# Cutkosky cutting rules and the two-loop vacuum polarisation

## Conventions

We use $\hbar=c=1$, the metric $(+,-,-,-)$, $\alpha=e^2/4\pi$ and $\hat p=\gamma^\mu p_\mu$. Masses and couplings are real. A scalar line is $i/(k^2-m^2+i0)$, a scalar vertex is $-ig$, and a diagram equals $i\mathcal M$. Integrals are continued to $d=4-2\epsilon$ dimensions, with $\operatorname{tr}1=4$ and $e^2\to e^2\mu_R^{2\epsilon}$ for a reference scale $\mu_R$.

The external momentum $q$ has $q^0>0$ and $s=q^2>0$. With $\delta_+(k^2-m^2)=\theta(k^0)\,\delta(k^2-m^2)$, the $n$-particle phase space is

$$d\Phi_n=(2\pi)^d\delta^d\Big(q-\sum_j k_j\Big)\prod_{j=1}^n\frac{d^dk_j}{(2\pi)^d}\,2\pi\,\delta_+(k_j^2-m_j^2).$$

The discontinuity is $\operatorname{Disc}f=f(s+i0)-f(s-i0)$. For an analytic function that is real below its threshold, Schwarz reflection gives $\operatorname{Disc}f=2i\operatorname{Im}f(s+i0)$.

## Problem 1. The scalar bubble

Find the imaginary part, at $d\to4$, of

$$B_0(s)=\int\frac{d^dk}{i\pi^2}\,\frac{1}{[k^2-m_1^2+i0]\,[(q-k)^2-m_2^2+i0]}.$$

**Solution.** A Feynman parameter and a Wick rotation give

$$B_0=\text{const}-\int_0^1dx\,\ln[D(x)-i0],\qquad D(x)=xm_1^2+(1-x)m_2^2-x(1-x)s,$$

where the real constant contains the ultraviolet pole. The logarithm has imaginary part $-\pi$ where $D<0$. Such points exist when $s$ exceeds the minimum of $m_1^2/(1-x)+m_2^2/x$, which is $(m_1+m_2)^2$. They then fill the interval between the two roots of $D$. Its length is $\sqrt\lambda/s$, with the discriminant

$$\lambda=\lambda(s,m_1^2,m_2^2)=s^2+m_1^4+m_2^4-2sm_1^2-2sm_2^2-2m_1^2m_2^2.$$

Therefore

$$\operatorname{Im}B_0=\frac{\pi\sqrt\lambda}{s}\,\theta\big(s-(m_1+m_2)^2\big).\tag{1}$$

## Problem 2. Both lines on shell

Show that $\operatorname{Disc}B_0$ results from making, in both propagators, the replacement

$$\frac1{k^2-m^2+i0}\;\to\;-2\pi i\,\theta(k^0)\,\delta(k^2-m^2).\tag{2}$$

**Solution.** In the rest frame of $q$, the first delta function sets $k^0=E=\sqrt{\mathbf k^2+m_1^2}$. Above threshold the second fixes $|\mathbf k|=\sqrt\lambda/(2\sqrt s)$:

$$\int\frac{d^3k}{2E}\,\delta\big(s-2\sqrt s\,E+m_1^2-m_2^2\big)=\frac{\pi|\mathbf k|}{\sqrt s}=\frac{\pi\sqrt\lambda}{2s}.$$

Multiplying by $(-2\pi i)^2/(i\pi^2)=4i$ gives $2\pi i\sqrt\lambda/s$, which is $2i\operatorname{Im}B_0$ by (1). For $m_2=2m_1$ and $s=16m_1^2$, both routes give $\operatorname{Im}B_0$ = 2.012. The same integral, divided by $(2\pi)^2$, is the four-dimensional phase space $\Phi_2=\sqrt\lambda/(8\pi s)$.

## Problem 3. Any number of loops

Generalise (2) to an arbitrary scalar self-energy diagram. Assume that it is regulated so that configurations with equal vertex times contribute nothing.

**Solution.** In position space the propagator is

$$\Delta_F(x)=\theta(x^0)\Delta^+(x)+\theta(-x^0)\Delta^+(-x),\qquad \Delta^+(x)=\int\frac{d^dk}{(2\pi)^d}\,2\pi\,\delta_+(k^2-m^2)\,e^{-ikx},$$

and $\Delta^+(x)^*=\Delta^+(-x)$. Label each vertex L or R and assign these factors:

| Element | Factor |
|---|---|
| L vertex | $-ig$ |
| R vertex | $+ig$ |
| line between two L vertices | $\Delta_F$ |
| line between two R vertices | $\Delta_F^*$ |
| line between R at $x$ and L at $x'$ | $\Delta^+(x-x')$ |

Let $x$ be the vertex with the largest time. A line from it to an L vertex $x'$ equals $\Delta^+(x-x')$ for either label of $x$. A line to an R vertex equals $\Delta^+(x'-x)$ for either label. Switching the label of $x$ thus changes the sign of the product and nothing else, so the sum over all labellings vanishes. This is the largest-time equation.

Now transform to momentum space. The all-L term is $i\mathcal M$. The all-R term is $(i\mathcal M)^*$, because $\mathcal M$ is even in $q$. Together they give $-2\operatorname{Im}\mathcal M$.

In a mixed labelling, each line joining L to R carries positive energy from L to R. Energy conservation removes every term with a connected L region into which $q$ does not enter, or a connected R region from which it does not leave. The surviving labellings are the *cuts*, which divide the diagram into an incoming part $i\mathcal M_L$ and an outgoing part $(i\mathcal M_R)^*$. Hence

$$\boxed{\;\operatorname{Disc}\mathcal M=2i\operatorname{Im}\mathcal M=i\sum_{\text{cuts}}\int d\Phi_n\,\mathcal M_R^*\,\mathcal M_L\;}\tag{3}$$

with any symmetry factor of the diagram retained.

Each cut line carries $2\pi\delta_+=i(-2\pi i\,\delta_+)$, which is replacement (2), and all factors on the R side are conjugated. A cut contributes when its on-shell momenta can add up to $q$, which requires $s\ge(\sum_jm_j)^2$, its normal threshold.

For the bubble with two distinct lines, $\mathcal M=g^2B_0/16\pi^2$ and $\mathcal M_R^*\mathcal M_L=g^2$. Equation (3) then reads $2\operatorname{Im}\mathcal M=g^2\Phi_2$, in agreement with (1).

## Problem 4. Cut photons

Extend (3) to QED in Feynman gauge. Show that unphysical polarisations cancel in the cut state $e^-(p_1)\,e^+(p_2)\,\gamma(k)$ produced by a virtual photon.

**Solution.** The photon propagator is $-g_{\nu\rho}\Delta_F$ and the electron propagator is $(i\hat\partial+m)\Delta_F$. The derivative of the step functions multiplies $\Delta^+(x)-\Delta^+(-x)$ at $x^0=0$, which vanishes. Both propagators therefore split by time ordering as before, and (3) holds with Dirac conjugation on the R side.

A cut electron supplies $\hat p_1+m=\sum u\bar u$. A cut positron, together with the sign of the closed loop, supplies $\hat p_2-m=\sum v\bar v$. A cut photon supplies $-g_{\nu\rho}$.

Up to a phase, the amplitude is $e^2J^{\mu\nu}$, where $\mu$ belongs to the virtual photon and $\nu$ to the cut one:

$$J^{\mu\nu}=\bar u(p_1)\left[\gamma^\nu\frac{\hat p_1+\hat k+m}{2p_1\cdot k}\gamma^\mu-\gamma^\mu\frac{\hat p_2+\hat k-m}{2p_2\cdot k}\gamma^\nu\right]v(p_2).\tag{4}$$

The Dirac equations $\bar u(\hat p_1-m)=0$ and $(\hat p_2+m)v=0$, with $k^2=0$, give the Ward identity

$$k_\nu J^{\mu\nu}=\bar u\gamma^\mu v-\bar u\gamma^\mu v=0.$$

Contraction with $q=p_1+p_2+k$ likewise gives $q_\mu J^{\mu\nu}=\bar u\gamma^\nu v-\bar u\gamma^\nu v=0$.

For $k=(\omega,\mathbf k)$ define $\bar k=(\omega,-\mathbf k)$. Completeness reads

$$-g_{\nu\rho}=\sum_{\text{transverse}}\xi_\nu\xi_\rho^*-\frac{k_\nu\bar k_\rho+\bar k_\nu k_\rho}{k\cdot\bar k}.$$

The last term contains the timelike and longitudinal polarisations, and it vanishes between $J$ and $J^*$ by the Ward identity. The $d-2$ transverse polarisations $\xi$ remain. Each term of (4) alone has a nonzero contraction with $k$, so the cancellation takes place in the sum of diagrams.

## Problem 5. The one-loop polarisation

Write the one-particle-irreducible photon self-energy as $i(q^\mu q^\nu-sg^{\mu\nu})\Pi(s)$. Find its cutting formula and evaluate it at one loop.

**Solution.** For a unit spacelike polarisation orthogonal to $q$, the amplitude is $\mathcal M=s\Pi$. The sum over the $d-1$ such polarisations is $-g_{\mu\nu}+q_\mu q_\nu/s$. The second term drops out against conserved amplitudes $A^\mu$, so

$$2(d-1)\,s\operatorname{Im}\Pi=-\sum_{\text{cuts}}\int d\Phi_n\sum_{\text{spins}}A_R^{\mu*}A_{L\mu}.\tag{5}$$

At one loop $A^\mu=e\,\bar u\gamma^\mu v$, which is conserved by the Dirac equations. We need the contractions

$$\gamma^\nu\hat a\gamma_\nu=-2(1-\epsilon)\hat a,\qquad \gamma^\nu\hat a\hat b\gamma_\nu=4a\cdot b-2\epsilon\,\hat a\hat b,\qquad \gamma^\nu\hat a\hat b\hat c\gamma_\nu=-2\hat c\hat b\hat a+2\epsilon\,\hat a\hat b\hat c.\tag{6}$$

The first, with $\gamma^\nu\gamma_\nu=d$, gives

$$-\operatorname{tr}\big[(\hat p_1+m)\gamma^\mu(\hat p_2-m)\gamma_\mu\big]=4\big[(1-\epsilon)s+2m^2\big].\tag{7}$$

At $d=4$ we have $\Phi_2=\beta/8\pi$ with $\beta=\sqrt{1-4m^2/s}$. For $s>4m^2$, therefore,

$$\operatorname{Im}\Pi_1=\frac\alpha3\,\beta\left(1+\frac{2m^2}{s}\right),$$

which equals $\alpha/3$ for $m=0$.

## Problem 6. Three-particle cuts at two loops

From here on set $m=0$. Take $\epsilon$ small and negative to regulate soft and collinear photons, and define ultraviolet-divergent integrals by continuation in $\epsilon$. Write

$$\operatorname{Im}\Pi=\operatorname{Im}\Pi_1\,(1+\delta_2+\delta_3),$$

where $\delta_n$ comes from the two-loop $n$-particle cuts and $\Pi_1$ is taken at the same $\epsilon$. Find $\delta_3$.

**Solution.** There are three two-loop diagrams. In one, the internal photon joins the two electron lines; it has two two-particle cuts and two three-particle cuts. Each of the other two has a self-energy insertion on one line, with two two-particle cuts and one three-particle cut. The four three-particle cuts are the four terms in the square of (4), so Problem 4 applies to their sum.

Define $y_1=2p_1\cdot k/s$, $y_2=2p_2\cdot k/s$ and $y_3=2p_1\cdot p_2/s$, with $y_1+y_2+y_3=1$. By (6), the two diagonal traces are $8(1-\epsilon)^2y_2/y_1$ and $8(1-\epsilon)^2y_1/y_2$. The two interference traces add up to $16(1-\epsilon)[y_3/(y_1y_2)-\epsilon]$. Thus

$$\sum_{\text{spins}}J^{\mu\nu}J^*_{\mu\nu}=8(1-\epsilon)\,T,\qquad T=\frac{2y_3}{y_1y_2}+(1-\epsilon)\left(\frac{y_1}{y_2}+\frac{y_2}{y_1}\right)-2\epsilon.$$

Relative to the one-loop integrand from (7), this is a factor $2e^2\mu_R^{2\epsilon}T/s$.

For the phase space, split the process into $q\to P+p_2$ and $P\to p_1+k$, with $P^2=sy_1$ and measure $dP^2/2\pi$. The first step scales as $|\mathbf p_2|^{d-3}$ and gives $\Phi_2(s)(1-y_1)^{1-2\epsilon}$, where $\Phi_2(s)$ is the massless two-particle phase space. Polar coordinates in the rest frame of $P$ give, for the second step,

$$d\Phi_2=\frac1{8\pi}\left(\frac{4\pi}{P^2}\right)^{\epsilon}\frac{[w(1-w)]^{-\epsilon}}{\Gamma(1-\epsilon)}\,dw,\qquad w=\frac{1-\cos\vartheta}{2}.$$

Here $\vartheta$ is the angle between $\mathbf k$ and $\mathbf p_2$, so that $y_2=(1-y_1)w$. The product is

$$d\Phi_3=\Phi_2(s)\,\frac{s}{16\pi^2}\left(\frac{4\pi}{s}\right)^{\epsilon}\frac{(y_1y_2y_3)^{-\epsilon}}{\Gamma(1-\epsilon)}\,dy_1\,dy_2.$$

Each term of $T$ now leads to a Dirichlet integral over the triangle $y_j\ge0$:

$$\int dy_1\,dy_2\;y_1^{a-1}y_2^{b-1}y_3^{c-1}=\frac{\Gamma(a)\Gamma(b)\Gamma(c)}{\Gamma(a+b+c)}.\tag{8}$$

The result is $\delta_3=N\,R(\epsilon)$, with

$$N=\frac\alpha{2\pi}\left(\frac{4\pi\mu_R^2}{s}\right)^{\epsilon}\frac{\Gamma(1-\epsilon)^2}{\Gamma(1-3\epsilon)},$$

$$R=\frac{2(1-\epsilon)}{\epsilon^2(1-3\epsilon)}-\frac{2(1-\epsilon)^2}{\epsilon(1-3\epsilon)(2-3\epsilon)}-\frac{2\epsilon}{(1-3\epsilon)(2-3\epsilon)}=\frac2{\epsilon^2}+\frac3\epsilon+\frac{19}2+O(\epsilon).\tag{9}$$

## Problem 7. Two-particle cuts at two loops

Find $\delta_2$.

**Solution.** By covariance and dimensional analysis, a massless self-energy insertion is proportional to $\hat p\,(-p^2)^{-\epsilon}$. Its relative correction to the propagator vanishes on shell for $\epsilon<0$, so those cuts give zero. The vertex and wave-function counterterms cancel through the Ward identity $Z_1=Z_2$.

The two remaining cuts have the one-loop vertex $F\,\bar u\gamma^\mu v$ on one side and the tree vertex on the other. The R side is conjugated, so $\delta_2=F+F^*$. With $+i0$ understood in each denominator,

$$F\,\bar u\gamma^\mu v=-ie^2\mu_R^{2\epsilon}\int\frac{d^dl}{(2\pi)^d}\,\frac{\bar u\gamma^\nu(\hat l+\hat p_1)\gamma^\mu(\hat l-\hat p_2)\gamma_\nu v}{l^2\,(l+p_1)^2\,(l-p_2)^2}.$$

Introduce Feynman parameters $x$, $y$, $z=1-x-y$ and shift $l=\ell-xp_1+yp_2$. The denominators combine to $2/(\ell^2-W)^3$ with $W=-xys-i0$. Equation (6) and the relation $\bar u\hat p_2\gamma^\mu\hat p_1v=-s\,\bar u\gamma^\mu v$ reduce the numerator to $\bar u\gamma^\mu v$ times

$$\frac{4(1-\epsilon)^2}{d}\,\ell^2-2s\big[(1-x)(1-y)-\epsilon xy\big].$$

The momentum integrals are

$$\int\frac{d^d\ell}{(2\pi)^d}\frac{2}{(\ell^2-W)^3}=-\frac{i\,\Gamma(1+\epsilon)}{(4\pi)^{d/2}}W^{-1-\epsilon},\qquad \int\frac{d^d\ell}{(2\pi)^d}\frac{2\ell^2}{(\ell^2-W)^3}=\frac{i\,d\,\Gamma(\epsilon)}{2(4\pi)^{d/2}}W^{-\epsilon}.$$

Using $(1-x)(1-y)=z+xy$, we obtain

$$F=\frac\alpha{4\pi}\left(\frac{4\pi\mu_R^2}{-s-i0}\right)^{\epsilon}\Gamma(1+\epsilon)\int dx\,dy\,(xy)^{-\epsilon}\left[\frac{2(1-\epsilon)(1-2\epsilon)}{\epsilon}-\frac{2z}{xy}\right].$$

By (8), the parameter integral equals $V(\epsilon)\,\Gamma(1-\epsilon)^2/\Gamma(1-2\epsilon)$, where

$$V=\frac1\epsilon-\frac{2}{\epsilon^2(1-2\epsilon)}=-\frac2{\epsilon^2}-\frac3\epsilon-8+O(\epsilon).\tag{10}$$

Since $\operatorname{Re}(-s-i0)^{-\epsilon}=s^{-\epsilon}\cos\pi\epsilon$,

$$\delta_2=N\,C(\epsilon)\,V(\epsilon),\qquad C=\cos(\pi\epsilon)\,\frac{\Gamma(1+\epsilon)\,\Gamma(1-3\epsilon)}{\Gamma(1-2\epsilon)}.$$

## Problem 8. The sum of the cuts

Add the two- and three-particle cuts and remove the regulator.

**Solution.** The expansion $\ln\Gamma(1+t)=-\gamma_Et+\pi^2t^2/12+O(t^3)$ shows that the ratio of gamma functions in $C$ is $1+\pi^2\epsilon^2/2+O(\epsilon^3)$. The cosine, which came from adding $F$ to its conjugate, cancels the quadratic term. Hence $C=1+O(\epsilon^3)$, and $CV$ has the same poles and finite part as $V$.

The sum of the cuts, $(\delta_2+\delta_3)/N=R+CV$, is plotted against the regulator $\epsilon<0$ from the unexpanded expressions, which depend on no other parameter. Although $R$ and $CV$ separately diverge as $\pm2/\epsilon^2$, their sum stays finite and falls smoothly to $3/2$ as $\epsilon\to0$.

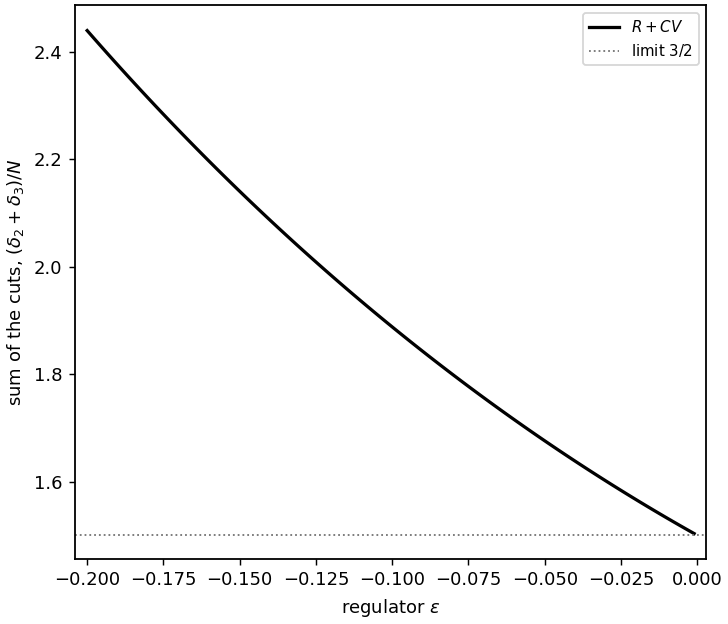

The double and single poles of (9) and (10) cancel, leaving

$$R+CV=\frac{19}2-8+O(\epsilon)=\frac32+O(\epsilon).$$

The unexpanded expressions give these values:

| $\epsilon$ | three-particle cuts, $R$ | two-particle cuts, $CV$ | sum |
|---|---|---|---|
| −0.1 | 177.391 | -175.503 | 1.888 |
| −0.01 | 19709.235 | -19707.703 | 1.532 |
| −0.001 | 2.00 × 10⁶ | −2.00 × 10⁶ | 1.503 |

As $\epsilon\to0$, $N\to\alpha/2\pi$ and the scale $\mu_R$ drops out, so $\delta_2+\delta_3\to3\alpha/4\pi$. For massless electrons and $s>0$, the one-particle-irreducible polarisation through two loops therefore has

$$\boxed{\;\operatorname{Im}\Pi(s)=\frac\alpha3\left(1+\frac{3\alpha}{4\pi}\right)\;}$$

With $1/\alpha$ = 137.036, the two- and three-particle cuts together multiply the one-loop result by 1.001742.